# Appendix: Sign rules for nodes and arrows of a 3jm diagram

**Conventions.** Each line carries an angular momentum $j$ and has a magnetic quantum number at each end. A plain line is $\delta_{mm'}$. A line with one arrow, with $m$ at the tail and $m'$ at the head, is

$$A^{j}_{mm'}=(-1)^{j-m}\,\delta_{m,-m'} .$$

Where two ends are joined, their common magnetic quantum number is summed over. A node of sign $+$ is the 3jm symbol with its lines read anticlockwise; a node of sign $-$ has them read clockwise. With Condon–Shortley phases,

$$\begin{pmatrix} j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}=\frac{(-1)^{j_1-j_2-m_3}}{\sqrt{2j_3+1}}\,\langle j_1m_1\,j_2m_2|j_3\,{-m_3}\rangle .$$

The symbol is unchanged by cyclic permutation of its columns. It vanishes unless $m_1+m_2+m_3=0$ and the $j_i$ satisfy the triangle condition, with $J=j_1+j_2+j_3$ an integer. All nodes below satisfy this condition on the $j_i$.

## Problem 1. Reversing an arrow

Find the factor produced by reversing the arrow on a line $j$.

**Solution.** Reversal exchanges tail and head while the labels of the ends stay in place:

$$A^{j}_{m'm}=(-1)^{j-m'}\delta_{m',-m}=(-1)^{j+m}\delta_{m,-m'} .$$

Since $j+m=2j-(j-m)$ and $j-m$ is an integer, $(-1)^{j+m}=(-1)^{2j}(-1)^{j-m}$. Hence

$$A^{j}_{m'm}=(-1)^{2j}A^{j}_{mm'} .$$

The factor is $+1$ for integer $j$ and $-1$ for half-odd $j$.

## Problem 2. Two arrows on one line

Reduce a line with two arrows, first for opposite and then for parallel arrows.

**Solution.** If the two heads meet at the summed index,

$$\sum_{m'}A^{j}_{mm'}A^{j}_{m''m'}=(-1)^{2(j-m)}\delta_{mm''}=\delta_{mm''} .$$

If the two tails meet, each factor is reversed relative to this case. The two reversals give $(-1)^{4j}=1$, so the result is the same. Opposite arrows cancel.

Parallel arrows differ from opposite ones by one reversal, so Problem 1 gives

$$\sum_{m'}A^{j}_{mm'}A^{j}_{m'm''}=(-1)^{2j}\delta_{mm''} .$$

## Problem 3. Reversing a node

Find the factor produced by changing the sign of a node.

**Solution.** The reversed reading is $(j_1,j_3,j_2)$, which is cyclically equivalent to $(j_2,j_1,j_3)$. The exchange symmetry of the coupling coefficients is

$$\langle j_2m_2\,j_1m_1|j_3m\rangle=(-1)^{j_1+j_2-j_3}\langle j_1m_1\,j_2m_2|j_3m\rangle .$$

In the definition of the symbol, the prefactor also changes, from $(-1)^{j_1-j_2-m_3}$ to $(-1)^{j_2-j_1-m_3}$. The ratio of the reversed symbol to the original one is therefore

$$(-1)^{2(j_2-j_1)}(-1)^{j_1+j_2-j_3}=(-1)^{3j_2-j_1-j_3} .$$

The exponent differs from $J$ by $2j_2-2j_1-2j_3=2J-4j_1-4j_3$, which is even. Thus

$$\begin{pmatrix} j_2&j_1&j_3\\ m_2&m_1&m_3\end{pmatrix}=(-1)^{j_1+j_2+j_3}\begin{pmatrix} j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}.$$

## Problem 4. Three arrows at a node

Show that three arrows, all entering or all leaving a node, can be added or deleted without a factor. Then trade one arrow for two.

**Solution.** Let the outer ends carry $m_1,m_2,m_3$. For entering arrows the tails are at the outer ends, and the sums over the inner ends give

$$(-1)^{J-(m_1+m_2+m_3)}\begin{pmatrix} j_1&j_2&j_3\\ -m_1&-m_2&-m_3\end{pmatrix}.$$

The magnetic quantum numbers sum to zero, so the phase is $(-1)^{J}$. The reflection symmetry of the 3jm symbol,

$$\begin{pmatrix} j_1&j_2&j_3\\ -m_1&-m_2&-m_3\end{pmatrix}=(-1)^{J}\begin{pmatrix} j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix},$$

supplies a second factor $(-1)^J$. The product is $(-1)^{2J}=1$, and the bare node remains. Making all three arrows leave costs $(-1)^{2j_1+2j_2+2j_3}=(-1)^{2J}=1$, so the rule holds for leaving arrows too.

Now take a node with one arrow, leaving along $j_3$. Add three entering arrows. The two arrows on $j_3$ are opposite and cancel by Problem 2. One arrow leaving along $j_3$ therefore equals two arrows entering along $j_1$ and $j_2$, with no factor.

## Problem 5. A coupling coefficient as a diagram

Let $D^{\pm}_{\rm in}$ and $D^{\pm}_{\rm out}$ denote a node of sign $\pm$ with lines $l,s,j$ in anticlockwise order and one arrow on $j$, entering or leaving the node. The outer ends carry $m_l,m_s,m$. Express $C=\langle l m_l\,s m_s|jm\rangle$ through $D^-_{\rm out}$.

**Solution.** The definition of the symbol with $m_3=-m$ gives

$$C=(-1)^{l-s+m}\sqrt{2j+1}\begin{pmatrix} l&s&j\\ m_l&m_s&-m\end{pmatrix}.$$

For a leaving arrow the tail carries $-m$, so the arrow contributes $(-1)^{j+m}$. The node sign contributes $(-1)^{l+s+j}$ by Problem 3:

$$D^-_{\rm out}=(-1)^{l+s+j}(-1)^{j+m}\begin{pmatrix} l&s&j\\ m_l&m_s&-m\end{pmatrix}.$$

The exponents of the two expressions differ by $2s+2j$. Because $2l+2s+2j$ is even, $(-1)^{2s+2j}=(-1)^{2l}$, and

$$C=(-1)^{2l}\sqrt{2j+1}\;D^-_{\rm out}.$$

For an orbital angular momentum, $l$ is an integer and the prefactor is $\sqrt{2j+1}$.

## Problem 6. A p-like valence-band edge

A model semiconductor has three p-like orbitals at the valence-band edge, at zero wavevector. They are treated as $l=1$ and coupled to spin $s=1/2$, which gives $j=1/2$ and $j=3/2$. The Hamiltonian in this six-state space is $H=\lambda\,\mathbf l\cdot\mathbf s$, with $\mathbf l$ and $\mathbf s$ in units of $\hbar$. The splitting $\Delta=E_{3/2}-E_{1/2}$ is assumed to be 0.3 eV.

(a) Find the sign $\eta$ in $C=\eta\sqrt{2j+1}\,D$ for all four diagrams. (b) Find the $m=1/2$ states and the corresponding node values. (c) An electron starts in $|m_l=0,\uparrow\rangle$. Find the probability of finding it in $|m_l=1,\downarrow\rangle$, and show that the coupling order does not affect it.

**Solution.** (a) Problem 5 gives $\eta=+1$ for $D^-_{\rm out}$. Reversing the arrow costs $(-1)^{2j}=-1$ for both $j$. Reversing the node costs $(-1)^{3/2+j}$, which is $+1$ for $j=1/2$ and $-1$ for $j=3/2$.

| Diagram | $\eta$, $j=1/2$ | $\eta$, $j=3/2$ |
|---|---|---|
| $D^-_{\rm out}$ | $+1$ | $+1$ |
| $D^-_{\rm in}$ | $-1$ | $-1$ |
| $D^+_{\rm out}$ | $+1$ | $-1$ |
| $D^+_{\rm in}$ | $-1$ | $+1$ |

(b) Applying $j_-=l_-+s_-$ to $|3/2,3/2\rangle=|1,\uparrow\rangle$ gives $\sqrt3\,|3/2,1/2\rangle=\sqrt2\,|0,\uparrow\rangle+|1,\downarrow\rangle$. The $j=1/2$ state is orthogonal to this one, and the Condon–Shortley convention makes its $|1,\downarrow\rangle$ coefficient positive:

$$|3/2,1/2\rangle=\sqrt{2/3}\,|0,\uparrow\rangle+\sqrt{1/3}\,|1,\downarrow\rangle,$$

$$|1/2,1/2\rangle=-\sqrt{1/3}\,|0,\uparrow\rangle+\sqrt{2/3}\,|1,\downarrow\rangle .$$

The last row of the table converts these coefficients to 3jm symbols. An entering arrow contributes $(-1)^{j-m}$, which at $m=1/2$ is $+1$ for $j=1/2$ and $-1$ for $j=3/2$. For the $|0,\uparrow\rangle$ component,

$$\begin{pmatrix}1&1/2&1/2\\0&1/2&-1/2\end{pmatrix}=\frac1{\sqrt6},\qquad
\begin{pmatrix}1&1/2&3/2\\0&1/2&-1/2\end{pmatrix}=-\frac1{\sqrt6}.$$

(c) From $\mathbf l\cdot\mathbf s=[j(j+1)-l(l+1)-s(s+1)]/2$ the energies are $E_{3/2}=\lambda/2$ and $E_{1/2}=-\lambda$. Hence $\Delta=3\lambda/2$ and $\lambda$ = 0.200 eV. The transition amplitude contains two coupling coefficients for each $j$:

$$\sum_j C^{j}_{1\downarrow}C^{j}_{0\uparrow}e^{-iE_jt/\hbar}
=\frac{\sqrt2}{3}\left(e^{-iE_{3/2}t/\hbar}-e^{-iE_{1/2}t/\hbar}\right).$$

Its squared modulus is

$$P(t)=\frac89\sin^2\frac{\Delta t}{2\hbar}.$$

The first maximum, $P=8/9$, occurs at $t=\pi\hbar/\Delta$, which is 6.89 fs for the assumed splitting.

The probability of remaining in the initial state never falls to zero: its minimum is 1/9, where $P(t)$ has its maximum. The curves show $P(t)$ for $|1,\downarrow\rangle$ and $1-P(t)$ for $|0,\uparrow\rangle$ over about one period, with $\Delta$ fixed at 0.3 eV.

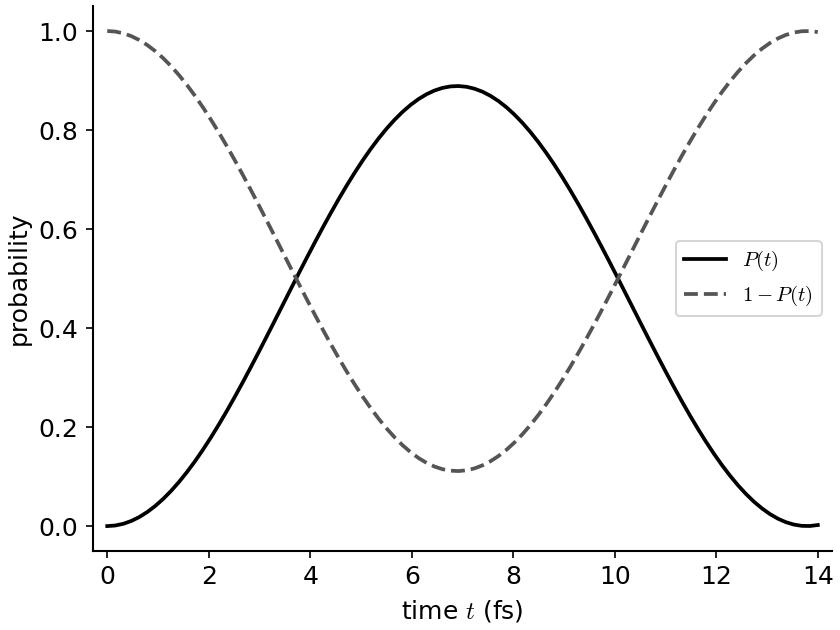

Coupling in the order $s,l$ instead of $l,s$ multiplies $C^j$ by $(-1)^{l+s-j}$, which is $-1$ for $j=1/2$ and $+1$ for $j=3/2$. Each term of the amplitude contains this sign twice, so $P(t)$ is unchanged. The relative minus sign between the two terms is likewise independent of the coupling order.